# Second-order anisotropy from a laterally modulated first-order term

**Claim.** A thin film has the local anisotropy $\kappa(x)=K+k\cos qx$ and the exchange stiffness $A$. For $|K|\ll Aq^2$ and $0<k\ll Aq^2$, its energy density as a function of the mean polar angle $\theta_0$ is, up to a constant,

$$W(\theta_0)=K_1\sin^2\theta_0+K_2\sin^4\theta_0,\qquad K_2=\frac{k^2}{2Aq^2},\qquad K_1=K-K_2 .$$

**Comment on conventions.** The unit vector $\mathbf m$ is the magnetisation direction, $\theta$ is its angle to the film normal, and the local energy density is

$$w=A\,|\partial_x\mathbf m|^2+\kappa(x)\sin^2\theta .$$

There is no factor ½ in front of $A$. Positive $K$ favours the normal. The magnetisation magnitude $M$ is uniform, and $\mathbf m$ depends on $x$ alone. The local thin-film dipolar energy $\tfrac12\mu_0M^2\cos^2\theta$ equals a constant minus $\tfrac12\mu_0M^2\sin^2\theta$, so it is contained in $K$. Nonlocal dipolar terms are left out. Angle brackets denote the average over one period $p=2\pi/q$.

**Comment on the system.** The model is a Co/Ni multilayer in which interdiffusion varies along $x$. Interdiffused regions have the smaller $\kappa$, intact regions the larger one.

## First derivation: minimise the energy at fixed mean angle

**"The magnetisation has a mean direction."** Write $\theta=\theta_0+\delta(x)$, where $\delta$ has period $p$ and $\langle\delta\rangle=0$. The exchange term is $A(\theta'^2+\sin^2\theta\,\varphi'^2)$ with azimuth $\varphi$. The anisotropy does not contain $\varphi$, so a constant azimuth minimises the energy for every profile $\theta(x)$. One function $\delta$ remains.

**"Expand for small deviations."** The expansion is

$$\sin^2(\theta_0+\delta)=\sin^2\theta_0+\delta\sin2\theta_0+\delta^2\cos2\theta_0+O(\delta^3).$$

The modulation drives $\delta$, so $\delta$ is of order $k$. The term $K\langle\delta\rangle\sin2\theta_0$ vanishes, and $k\langle\delta^2\cos qx\rangle\cos2\theta_0$ is of third order. To second order in $k$,

$$\langle w\rangle=K\sin^2\theta_0+A\langle\delta'^2\rangle+k\sin2\theta_0\,\langle\delta\cos qx\rangle+K\cos2\theta_0\,\langle\delta^2\rangle .$$

**"The response has the period of the drive."** Insert $\delta=\sum_{n\ge1}(a_n\cos nqx+b_n\sin nqx)$. Orthogonality gives

$$\langle w\rangle=K\sin^2\theta_0+\tfrac12\sum_{n\ge1}(An^2q^2+K\cos2\theta_0)(a_n^2+b_n^2)+\tfrac12k\,a_1\sin2\theta_0 .$$

For $|K|<Aq^2$ every bracket is positive. The amplitudes without a linear term are therefore zero at the minimum, and

$$a_1=-\frac{k\sin2\theta_0}{2(Aq^2+K\cos2\theta_0)} .$$

For $0<\theta_0<\pi/2$ this is negative: $\mathbf m$ tips towards the normal where $\kappa$ is large and away from it where $\kappa$ is small. Because $\delta\propto\cos qx$ changes sign under a shift by half a period, $\langle\sin\delta\rangle=0$. The averaged magnetisation vector thus points along $\theta_0$.

**"Substitute back."** The minimum is

$$W(\theta_0)=K\sin^2\theta_0-\frac{k^2\sin^22\theta_0}{8(Aq^2+K\cos2\theta_0)} .$$

With $|K|\ll Aq^2$ the denominator becomes $8Aq^2$. In this limit the linear term yields $-k^2\sin^22\theta_0/(4Aq^2)$, and exchange costs half of that amount; this is the origin of the factor 8.

**"A fourth power appears."** Use $\sin^22\theta_0=4\sin^2\theta_0\cos^2\theta_0=4(\sin^2\theta_0-\sin^4\theta_0)$:

$$W=\left(K-\frac{k^2}{2Aq^2}\right)\sin^2\theta_0+\frac{k^2}{2Aq^2}\sin^4\theta_0 .$$

The same coefficient enters twice with opposite signs because the energy gain vanishes both at $\theta_0=0$ and at $\theta_0=\pi/2$. There the torque $\kappa\sin2\theta$ is zero for every $\kappa$, and nothing drives a deviation.

**"Higher orders."** Replacing $k$ by $-k$ amounts to shifting $x$ by half a period, which leaves $W$ unchanged. The power series of $W$ in $k$ therefore has no cubic term.

## Second derivation: two stability thresholds

This route uses no tilted state. It takes the form $K_1\sin^2\theta+K_2\sin^4\theta$ as given and determines the two constants from the fields at which two uniform states lose stability. Here $K>0$, and a uniform applied flux density $B$ adds $-M\mathbf B\cdot\mathbf m$ to the energy density.

**"Threshold at the normal."** Let $\mathbf B$ lie along the normal, with $B$ negative when it opposes $\mathbf m$. The state $\theta=0$ is an equilibrium for every $\kappa(x)$. For small transverse components $u,v$ of $\mathbf m$, $\sin^2\theta=u^2+v^2$ and $\cos\theta=1-\tfrac12(u^2+v^2)$ to second order. Hence

$$w=-MB+A(u'^2+v'^2)+\left(\kappa+\tfrac12MB\right)(u^2+v^2).$$

The components decouple. Stability ends when $\tfrac12MB=-\Lambda_0$, where $\Lambda_0$ is the lowest eigenvalue of $-A\,d^2/dx^2+\kappa(x)$. In the effective description the coefficient of $u^2+v^2$ is $K_1+\tfrac12MB$. Equal thresholds require

$$K_1=\Lambda_0 .$$

**"Threshold in the plane."** Let $\mathbf B$ lie in the film plane with $B>0$, and put $\theta=\pi/2+\varepsilon$, with azimuth $\varphi$ measured from $\mathbf B$. To second order

$$w=\kappa-MB+A(\varepsilon'^2+\varphi'^2)+\left(\tfrac12MB-\kappa\right)\varepsilon^2+\tfrac12MB\,\varphi^2 .$$

The azimuthal part is positive. The polar part loses stability at $\tfrac12MB=-\Lambda_{\pi/2}$, where $\Lambda_{\pi/2}$ is the lowest eigenvalue of $-A\,d^2/dx^2-\kappa(x)$. In the effective description $\sin^2\theta=1-\varepsilon^2$ and $\sin^4\theta=1-2\varepsilon^2$, so the coefficient of $\varepsilon^2$ is $\tfrac12MB-K_1-2K_2$. Hence

$$K_1+2K_2=-\Lambda_{\pi/2} .$$

**"Find the lowest eigenvalue."** Set $s=qx$ and $g=k/(Aq^2)$. Both problems read

$$-\psi''\pm g\cos s\;\psi=\mu\psi,\qquad \Lambda=\pm K+Aq^2\mu ,$$

with the upper sign at the normal and the lower sign in the plane. For the upper sign try $\psi=1+\alpha\cos s+\beta\cos2s+\dots$. The constant, $\cos s$ and $\cos2s$ parts give

$$\tfrac12g\alpha=\mu,\qquad \alpha+g+\tfrac12g\beta=\mu\alpha,\qquad 4\beta+\tfrac12g\alpha+\dots=\mu\beta .$$

To leading order $\alpha=-g$ and $\beta=g^2/8$. Therefore

$$\mu=-\tfrac12g^2+O(g^4).$$

The lower sign replaces $g$ by $-g$ and leaves $\mu$ unchanged.

**"Could a longer wavelength become unstable first?"** For small $g$ the function $\psi$ is positive. Any deviation $u$ can then be written as $u=\psi f$, and

$$u'^2\pm g\cos s\,u^2=\mu u^2+\psi^2f'^2+\left(\psi\psi'f^2\right)' ,$$

where primes denote derivatives with respect to $s$. On a film with periodic boundary conditions over a whole number of periods, the last term integrates to zero. The term with $f'^2$ is not negative, so no deviation of any wavelength lies below $\mu$.

**"Solve for the constants."** The eigenvalues are

$$\Lambda_0=K-\frac{k^2}{2Aq^2},\qquad \Lambda_{\pi/2}=-K-\frac{k^2}{2Aq^2}.$$

Thus $K_1=K-k^2/(2Aq^2)$ and $K_1+2K_2=K+k^2/(2Aq^2)$. Subtraction gives $K_2=k^2/(2Aq^2)$, as in the first derivation.

**"Is the two-constant form consistent?"** The energies of the two uniform states supply a third condition. At $B=0$ their averaged difference is $\langle\kappa\rangle=K$, while the effective form gives $K_1+K_2$. The constants found from the thresholds satisfy $K_1+K_2=K$.

## Comments for a partly interdiffused film

**Numbers for the model.** Assume $A=$ 10⁻¹¹ J/m, $K=$ 5 × 10⁴ J/m³, $k=$ 10⁵ J/m³, $M=$ 7 × 10⁵ A/m and a period of 20 nm. Then $Aq^2=$ 9.87 × 10⁵ J/m³, $k/(Aq^2)=$ 0.101 and $K/(Aq^2)=$ 0.0507. The table compares the formulas with a diagonalisation of the two stability operators in 11 plane waves.

| Quantity | Formula | Diagonalisation |
|---|---|---|
| $K_1$ (J/m³) | 4.49 × 10⁴ | 4.50 × 10⁴ |
| $K_2$ (J/m³) | 5070 | 5040 |
| Reversed field at the normal threshold, $2K_1/M$ (T) | 0.128 | 0.128 |
| In-plane threshold, $2(K_1+2K_2)/M$ (T) | 0.157 | 0.157 |

A tilted state tests the first route. At $\theta_0=\pi/6$ the unexpanded energy, minimised numerically over the amplitude of $\delta=a\cos qx$, lies 925 J/m³ below $K\sin^2\theta_0$. The second-order expression with $K$ kept in its denominator gives 926 J/m³.

**Sharp regions instead of a cosine.** Let intact and interdiffused stripes, each of width $p/2$, have $\kappa=K+\Delta$ and $\kappa=K-\Delta$, with $|K|,\Delta\ll Aq^2$. With the origin at the centre of an intact stripe, the Fourier amplitudes have magnitude $4\Delta/(\pi n)$ for odd $n$ and vanish for even $n$. In the first derivation each harmonic then has its own linear term, and orthogonality makes the energies add:

$$K_2=\sum_{n\ \mathrm{odd}}\frac{1}{2An^2q^2}\left(\frac{4\Delta}{\pi n}\right)^2=\frac{8\Delta^2}{\pi^2Aq^2}\,\frac{\pi^4}{96}=\frac{\Delta^2p^2}{48A}.$$

With $\Delta$ equal to the assumed $k$, this is 8330 J/m³. The factor $1/n^4$ weights the fundamental most strongly.

**When the mean anisotropy nearly cancels.** For $|K|<K_2$ one has $K_1<0$ and $K_1+2K_2>0$. The derivative of $W$ then vanishes at

$$\sin^2\theta_0=-\frac{K_1}{2K_2}=\frac{K_2-K}{2K_2},$$

which is the minimum: $W$ is a parabola in $\sin^2\theta_0$ with positive curvature $2K_2$. The modulation turns the easy axis or easy plane of the averaged film into an easy cone.

How does the easy direction change as the mean anisotropy passes through zero? The plot shows the angle $\theta_0$ of the energy minimum against $K$ for the modulated film, with $A=$ 10⁻¹¹ J/m, $k=$ 10⁵ J/m³ and a period of 20 nm held fixed, and for the averaged film with $k=0$. The averaged film jumps from the plane to the normal at $K=0$, whereas the modulated film turns continuously between $K=-K_2$ and $K=K_2$, with $K_2=$ 5070 J/m³.

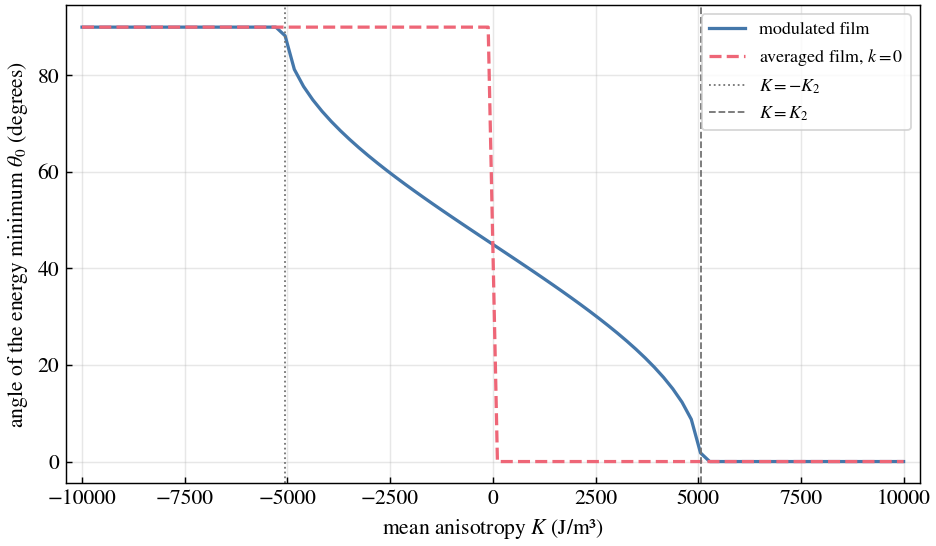

## What each route assumes

**Both routes** assume uniform $A$ and $M$, a modulation along one lateral direction, no nonlocal dipolar terms, and $k\ll Aq^2$.

**The energy route** also assumes $|K|\ll Aq^2$ and a deviation with the period of the modulation. The mean angle is held fixed. In return it derives the angular dependence: the fourth power of the sine is a result.

**The threshold route** assumes the two-constant angular form, $K>0$, and periodic boundary conditions over a whole number of periods. It admits deviations of every wavelength that fits these conditions. Its eigenvalues need no bound on $K/(Aq^2)$, because a uniform $K$ shifts each spectrum rigidly.

**Where the two readings meet.** At zero field, the first route before its last approximation gives the coefficient of $\theta_0^2$ near the normal as $K-k^2/[2(Aq^2+K)]$. The threshold gives $K-k^2/(2Aq^2)$. The condition $|K|\ll Aq^2$ makes the two corrections agree to leading order, so that one pair of constants describes both the zero-field energy and the threshold fields.